Dear colleague,

The first two coefficients of the self-energy tail that you want to fit are fixed by the interaction and the density. In a uniform Hubbard model with interaction $U$, band energy $\varepsilon_k$ and chemical potential $\mu$, the lowest moments of the spectral function are

$$M_0=1,\qquad M_1=e+Un,\qquad M_2=e^2+2Une+U^2n, \tag{1}$$

where $e=\varepsilon_k-\mu$ and $n$ is the mean occupation per site of the opposite spin. At large complex frequency $z$ the self-energy is

$$\Sigma(k,z)=Un+\frac{U^2n(1-n)}{z}+O(z^{-2}), \tag{2}$$

with no momentum dependence in the two terms shown. I derive this once from operator algebra and once from a sum over histories of the opposite spin. I then set out what each route assumes and apply the result to your fit on the half-filled Bethe lattice.

## Model and conventions

Set $\hbar=k_B=1$. The Bethe lattice has no crystal momentum, so I work with matrices in the site indices. On a finite set of sites take

$$K=\sum_{ij\sigma}h^\sigma_{ij}\,c^\dagger_{i\sigma}c_{j\sigma}+\sum_i U_i\,\hat n_{i\uparrow}\hat n_{i\downarrow}.$$

The Hermitian matrix $h^\sigma$ contains the hopping, the site energies and $-\mu$. Equal $U_i$ give the Hubbard model, and a single nonzero $U_i$ gives the Anderson impurity model. Averages are taken with $e^{-\beta K}/Z$, where $\beta$ is the inverse temperature and $Z=\mathrm{Tr}\,e^{-\beta K}$.

Since $K$ conserves the number of electrons of each spin, the Green function is diagonal in spin. I follow an up electron and write $c_i=c_{i\uparrow}$, $h=h^\uparrow$ and $n_i=\langle\hat n_{i\downarrow}\rangle$. Exchanging the spin labels gives the other case. With $c_i(\tau)=e^{\tau K}c_ie^{-\tau K}$, define

$$G_{ij}(\tau)=-\langle T_\tau\,c_i(\tau)c_j^\dagger(0)\rangle,\qquad G(i\omega_m)=\int_0^\beta d\tau\,e^{i\omega_m\tau}G(\tau),$$

at the Matsubara frequencies $\omega_m=(2m+1)\pi/\beta$. The spectral function $A(x)$ and its moments are defined by

$$G(z)=\int dx\,\frac{A(x)}{z-x},\qquad M_r=\int dx\,x^rA(x).$$

Expanding the denominator gives

$$G(z)=\frac{M_0}{z}+\frac{M_1}{z^2}+\frac{M_2}{z^3}+O(z^{-4}). \tag{3}$$

The self-energy is defined by Dyson's equation, $\Sigma(z)=z-h-G(z)^{-1}$, and includes the Hartree term. If $M_0$ is the unit matrix, the geometric series gives $G^{-1}=z-M_1-(M_2-M_1^2)/z+O(z^{-2})$, so that

$$\Sigma(z)=(M_1-h)+\frac{M_2-M_1^2}{z}+O(z^{-2}). \tag{4}$$

Each route has to supply the three matrices in (3).

## First route: nested commutators

Let $|a\rangle$ be the eigenstates of $K$, with definite numbers of up and down electrons, energies $E_a$ and weights $p_a=e^{-\beta E_a}/Z$. Insert them into $G(\tau)$ and integrate, using $e^{i\omega_m\beta}=-1$. The result is the Lehmann representation

$$G_{ij}(z)=\sum_{ab}(p_a+p_b)\,\frac{\langle a|c_i|b\rangle\langle b|c_j^\dagger|a\rangle}{z-(E_b-E_a)}. \tag{5}$$

Its moments are

$$(M_r)_{ij}=\sum_{ab}(p_a+p_b)(E_b-E_a)^r\,\langle a|c_i|b\rangle\langle b|c_j^\dagger|a\rangle .$$

Define the operation $LX=[X,K]$. Because $\langle a|LX|b\rangle=(E_b-E_a)\langle a|X|b\rangle$, each power of the energy difference can be replaced by one commutator. The terms with $p_a$ and $p_b$ then give the two orderings of an anticommutator:

$$(M_r)_{ij}=\langle\{L^rc_i,\,c_j^\dagger\}\rangle .$$

The energy differences are real, so in $M_2$ one factor may be attached to each of the two matrix elements instead:

$$(M_2)_{ij}=\langle\{Lc_i,\,(Lc_j)^\dagger\}\rangle . \tag{6}$$

A single commutator therefore suffices. From $[c_i,c_l^\dagger c_j]=\delta_{il}c_j$, and because $c_i$ commutes with every product of two down-spin operators,

$$Lc_i=\sum_l h_{il}c_l+U_i d_i,\qquad d_i=\hat n_{i\downarrow}c_i .$$

The operator $d_i$ removes an up electron from a site that also holds a down electron. The down occupations can be pulled out of the anticommutators, which leaves

$$\{c_i,c_j^\dagger\}=\delta_{ij},\qquad \{d_i,c_j^\dagger\}=\{c_i,d_j^\dagger\}=\delta_{ij}\hat n_{i\downarrow},$$

$$\{d_i,d_j^\dagger\}=\hat n_{i\downarrow}\hat n_{j\downarrow}\,\delta_{ij}=\delta_{ij}\hat n_{i\downarrow}.$$

The last step uses $\hat n_{i\downarrow}^2=\hat n_{i\downarrow}$. The factor $\delta_{ij}$ removes the density correlations between different sites.

Introduce the diagonal matrices $D=\mathrm{diag}(U_in_i)$ and $Q=\mathrm{diag}(U_i^2n_i)$. The first anticommutator gives $M_0$, the first two give $M_1$, and the four products in (6) give $M_2$:

$$M_0=1,\qquad M_1=h+D,\qquad M_2=h^2+hD+Dh+Q. \tag{7}$$

The square of the first moment is $h^2+hD+Dh+D^2$. Every term containing $h$ thus cancels in $M_2-M_1^2=Q-D^2$, and (4) becomes

$$\Sigma_{ij}(z)=\delta_{ij}\left[U_in_i+\frac{U_i^2n_i(1-n_i)}{z}\right]+O(z^{-2}). \tag{8}$$

For uniform $U_i=U$ and $n_i=n$, both $D$ and $Q$ are multiples of the unit matrix. In an eigenvector of $h$ with eigenvalue $e$, equations (7) and (8) reduce to (1) and (2). On a periodic lattice with one orbital per cell these eigenvectors are the Bloch waves.

## Second route: free motion in a fluctuating potential

This route starts again from the thermal trace and uses neither the eigenstates of $K$ nor the commutators above.

**Histories.** Expand $e^{-\beta K}$ in the down-spin hopping, the terms $h^\downarrow_{ij}$ with $i\ne j$, by the time-ordered Dyson series. The rest of $K$ conserves each down occupation. Take the down-spin trace in the occupation basis. Each term is then a history $C$: a set of numbers $\nu_i(\tau)$, equal to 0 or 1, periodic in $\beta$, and constant between $N$ hopping events. The symbol $\sum_C$ includes the sum over $N$, the sum over hops and the integrals over their ordered times.

Within one history the up electrons are free fermions with the time-dependent one-particle Hamiltonian

$$V(\tau)=h+\mathrm{diag}\big(U_i\nu_i(\tau)\big).$$

Let $B(\tau)$ solve $\partial_\tau B=-VB$ with $B(0)=1$. The free-fermion trace formula gives

$$Z=\sum_C w_C,\qquad w_C=\kappa_C\det[1+B(\beta)],$$

where $\kappa_C$ collects the down-spin hopping amplitudes, site-energy factors and fermion signs. The full Green function is a weighted average of one-particle Green functions,

$$G(\tau-\tau')=\frac1Z\sum_C w_C\,g(\tau,\tau'),$$

$$g(\tau,\tau')=-B(\tau)\,[\theta(\tau-\tau')-f]\,B(\tau')^{-1}.$$

Here $\theta$ is the unit step and $f=B(\beta)[1+B(\beta)]^{-1}$. Where the determinant vanishes, the product $w_Cg$ stays finite, and the equations below are to be read multiplied by $w_C$.

The function $g$ is antiperiodic in each time and jumps by $-1$ as $\tau$ passes upward through $\tau'$. Differentiating it gives

$$-\partial_\tau g-V(\tau)g=\delta(\tau-\tau'),\qquad \partial_{\tau'}g-gV(\tau')=\delta(\tau-\tau'). \tag{9}$$

**The tail of one history.** For $z=i\omega_m$ define the transform

$$\mathcal F[X]=\frac1\beta\int_0^\beta d\tau\int_0^\beta d\tau'\,e^{z(\tau-\tau')}X(\tau,\tau'),$$

and let a bar denote the time average over one period. Transform the first equation of (9) and integrate by parts in $\tau$. Then multiply the second from the left by $V(\tau)$, transform it, and integrate by parts in $\tau'$. Antiperiodicity removes the boundary terms, leaving

$$z\,\mathcal F[g]=1+\mathcal F[Vg],\qquad z\,\mathcal F[Vg]=\overline V+\mathcal F[VgV].$$

A factor $V$ to the left of $g$ is taken at $\tau$, and one to the right at $\tau'$. Combining the two relations gives

$$\mathcal F[g]=\frac1z+\frac{\overline V}{z^2}+\frac{\mathcal F[VgV]}{z^2}. \tag{10}$$

In terms of the time difference $s$, the last transform is $\int_0^\beta ds\,e^{zs}\Phi(s)$, with

$$\Phi(s)=\frac1\beta\int_0^\beta d\tau'\,V(\tau'+s)\,g(\tau'+s,\tau')\,V(\tau').$$

The integral over $\tau'$ turns the steps of $V$ into changes of slope, so $\Phi$ is continuous for $0<s<\beta$. The jump of $g$ occurs at $s=0$ for every $\tau'$ and survives the integration:

$$\Phi(0^+)-\Phi(0^-)=-\overline{V^2}.$$

Integrate by parts once more, using $e^{z\beta}=-1$ and $\Phi(\beta^-)=-\Phi(0^-)$:

$$\mathcal F[VgV]=\frac{\overline{V^2}}{z}-\frac1z\int_0^\beta ds\,e^{zs}\Phi'(s).$$

The derivative $\Phi'$ is smooth between finitely many steps, which lie at differences of hopping times. A further integration by parts shows that the remaining integral is $O(z^{-1})$. Equation (10) becomes

$$\mathcal F[g]=\frac1z+\frac{\overline V}{z^2}+\frac{\overline{V^2}}{z^3}+O(z^{-4}). \tag{11}$$

**The sum over histories.** On a finite lattice the number of hopping sequences and the size of $w_Cg$ grow at most exponentially with $N$. The integrations by parts add factors polynomial in $N$, while the ordered times occupy a volume $\beta^N/N!$. The sum of the remainders therefore converges, and (11) may be averaged term by term.

Write $\langle\!\langle\cdots\rangle\!\rangle$ for the combined average over time and over histories with weights $w_C/Z$. The coefficients of an asymptotic series are unique, so comparison with (3) gives

$$M_0=1,\qquad M_1=\langle\!\langle V\rangle\!\rangle,\qquad M_2=\langle\!\langle V^2\rangle\!\rangle .$$

Inserting $\hat n_{i\downarrow}$ into the trace at time $\tau$ multiplies each history by $\nu_i(\tau)$, so $\langle\!\langle\nu_i\rangle\!\rangle=n_i$. Since $\nu_i$ is 0 or 1, also $\langle\!\langle\nu_i^2\rangle\!\rangle=n_i$. Squaring $V$ and averaging gives $M_1=h+D$ and $M_2=h^2+hD+Dh+Q$, which is (7).

By (4), the constant term of $\Sigma$ is the mean potential exerted by the down electrons, and the coefficient of $1/z$ is its variance:

$$M_2-M_1^2=\big\langle\!\big\langle\,(V-\langle\!\langle V\rangle\!\rangle)^2\,\big\rangle\!\big\rangle=\mathrm{diag}\big(U_i^2n_i(1-n_i)\big).$$

The fluctuating part of $V$ is diagonal in the sites, and so is its square. This establishes (8), and with it (2), a second time.

## What each route assumes

**Both routes** use a finite set of sites, one orbital per site, spin-conserving hopping and an on-site density interaction. They share the definitions and the inversion (4). Neither restricts the size or sign of $U_i$, the filling or the geometry. The density $n_i$ is that of the interacting system and enters as an input. Uniformity is needed to pass from (8) to (2). For an infinite system, one further premise is that the densities converge and the remainder stays of the stated order as the system grows.

**The commutator route** assumes the canonical anticommutation relations and a state that is diagonal in the eigenbasis of $K$. This stationarity allows the two commutators to be separated in (6). The Boltzmann form of $p_a$ served to connect (5) with the Matsubara function. If (5) is taken as the definition, the derivation holds for any normalized weights, including those of a ground state. The series (3) then converges for every complex $z$ whose modulus exceeds the largest excitation energy in (5).

**The history route** assumes a thermal trace at finite $\beta$, which supplies the antiperiodicity. It also requires that the up electrons become free once the down occupations are prescribed, and that these occupations take the values 0 and 1. The weights $w_C/Z$ must sum to one but need not be positive. The route yields an asymptotic expansion along the Matsubara frequencies.

The down-spin hopping affects the two coefficients through $n_i$ in both routes. It has no explicit term in the first because it commutes with $c_i$. It has none in the second because (11) contains $V$ and $V^2$ at a single time.

## Your fit on the half-filled Bethe lattice

Take coordination number $q$, hopping $t/\sqrt q$ and the limit $q\to\infty$. In dynamical mean-field theory the local Green function is then that of an Anderson impurity with hybridization function $\Delta$:

$$G(z)=\frac1{z+\mu-\Delta(z)-\Sigma(z)},\qquad \Delta(z)=t^2G(z).$$

I take the paramagnetic, particle-hole symmetric solution, with $\mu=U/2$, $n=1/2$ and an even spectral function whose fourth moment is finite. Since $M_0=1$, the hybridization falls off as $t^2/z$, so the squared couplings of the impurity to its bath sum to $t^2$.

At the impurity site, labelled 0, we have $h_{00}=-U/2$ and $(h^2)_{00}=U^2/4+t^2$. Equation (7) gives $M_1=0$ and $M_2=t^2+U^2/4$. Symmetry makes $G$ and $\Sigma-U/2$ odd in $z$, so on the imaginary axis

$$\mathrm{Im}\,G(i\omega)=-\frac1\omega+\frac{t^2+U^2/4}{\omega^3}+O(\omega^{-5}),$$

$$\mathrm{Re}\,\Sigma(i\omega)=\frac U2,\qquad \mathrm{Im}\,\Sigma(i\omega)=-\frac{U^2}{4\omega}+O(\omega^{-3}).$$

The equilibrium impurity self-energy is causal and has a spectral representation with non-negative weight. Equation (8) fixes the total weight at $c_1=U^2/4$:

$$\Sigma(z)=\frac U2+c_1\int dx\,\frac{P(x)}{z-x},$$

where $P$ is even and integrates to one. The quantity to plot is

$$y(\omega)=-\omega\,\mathrm{Im}\,\Sigma(i\omega)=c_1\int dx\,P(x)\,\frac{\omega^2}{\omega^2+x^2}. \tag{12}$$

It does not decrease with increasing positive $\omega$, and it tends to $c_1$. Reading off a plateau at a finite frequency thus gives a lower bound on $c_1$.

Now fit $y=c_1^{\rm fit}-c_3^{\rm fit}/\omega^2$ through two frequencies $0<\omega_L<\omega_H$. Solving for the intercept and inserting (12) gives

$$c_1^{\rm fit}=\frac{\omega_H^2y(\omega_H)-\omega_L^2y(\omega_L)}{\omega_H^2-\omega_L^2},$$

$$1-\frac{c_1^{\rm fit}}{c_1}=\int dx\,\frac{P(x)\,x^4}{(\omega_L^2+x^2)(\omega_H^2+x^2)}. \tag{13}$$

This estimate is also a lower bound. Its relative deficit cannot exceed that of either plateau reading, because the integrand contains an extra factor between 0 and 1.

**A model with numbers.** Replace $\Delta$ by its leading term $t^2/z$, which is one bath level at zero energy, and impose no further self-consistency. Let $\beta\to\infty$, so that the Matsubara frequencies fill the axis.

Up to a constant, the impurity terms are $U(\hat n_\uparrow-\tfrac12)(\hat n_\downarrow-\tfrac12)$, with values $\pm U/4$. These two values are mixed by the amplitude $t$ in the states with one or three electrons, and by $2t$ in the two-electron singlet block that contains the ground state. The resulting energies are $\pm R_1$ and $\pm R_2$, respectively, with

$$R_1=\sqrt{U^2/16+t^2},\qquad R_2=\sqrt{U^2/16+4t^2}.$$

The ground state lies at $-R_2$, so $G$ has poles at $\pm(R_2-R_1)$ and $\pm(R_2+R_1)$. As $G$ is odd, $M_0$ and $M_2$ fix their weights:

$$G(z)=\frac{z\,(z^2-9t^2)}{z^4-(10t^2+U^2/4)z^2+9t^4},\qquad \Sigma(z)=\frac U2+\frac{U^2}{4}\,\frac{z}{z^2-9t^2}.$$

Hence $P$ consists of two equal delta functions at $\pm3t$, and $y=c_1\omega^2/(\omega^2+9t^2)$. By (13), the relative deficit of the fit is the product of the plateau deficits at its two frequencies.

For the assumed model parameters $t$ = 0.5 eV and $U$ = 3 eV, the constant term is 1.50 eV, the tail coefficient is $c_1$ = 2.25 eV², and $M_2$ = 2.50 eV². The model gives these estimates:

| $\omega_L$ (eV) | $\omega_H$ (eV) | $y(\omega_L)$ (eV²) | Plateau deficit (%) | $c_1^{\rm fit}$ (eV²) | Fit deficit (%) |
|---|---|---|---|---|---|
| 2 | 4 | 1.440 | 36 | 2.150 | 4.44 |
| 4 | 8 | 1.973 | 12.3 | 2.241 | 0.419 |
| 8 | 16 | 2.174 | 3.40 | 2.249 | 0.0296 |

When $U$ is known, you can fix the constant term at $U/2$ and $c_1$ at $U^2/4$, and fit the next coefficient. If you leave $c_1$ free, (12) and (13) give you a test of the data: a value of $y$ or a two-point intercept that exceeds $U^2/4$ by more than its error is incompatible with a causal, particle-hole symmetric solution at that $U$.

Compared with the plateau readings at its two frequencies, the two-point intercept lies closer to $c_1$ at every $\omega_L$. The figure shows all three estimates for the one-level model with $t$ = 0.5 eV and $U$ = 3 eV, keeping $\omega_H=2\omega_L$ as in the table. Each rises toward $U^2/4$ = 2.25 eV² from below and never crosses it, as the test requires.

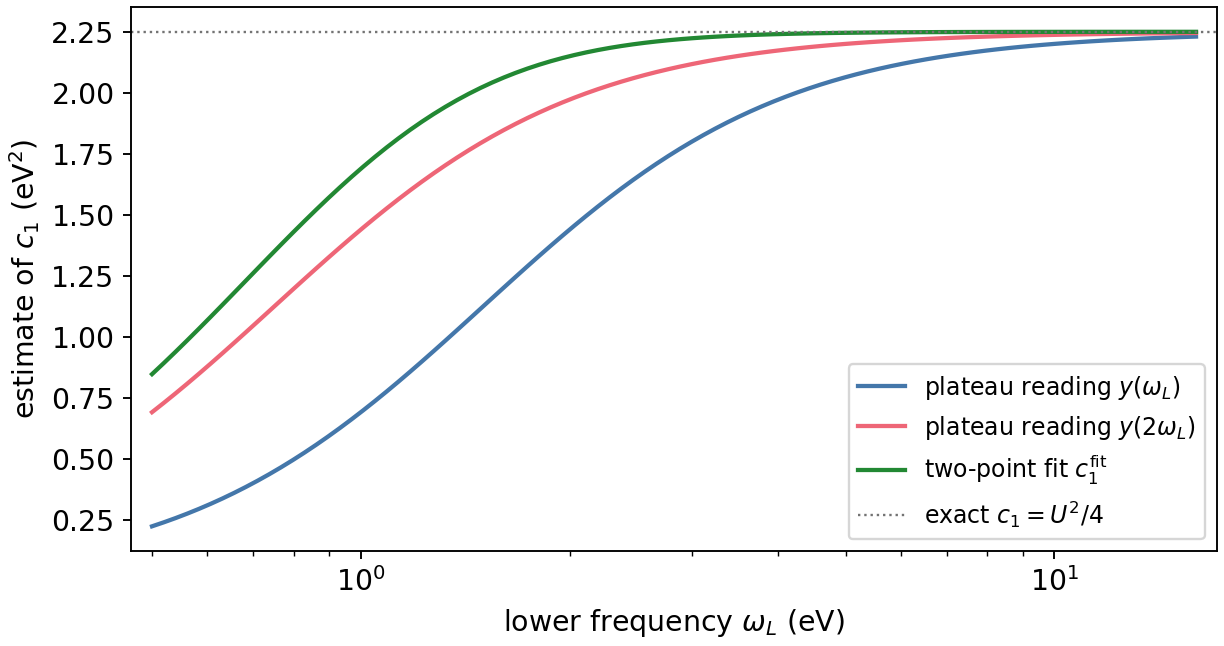

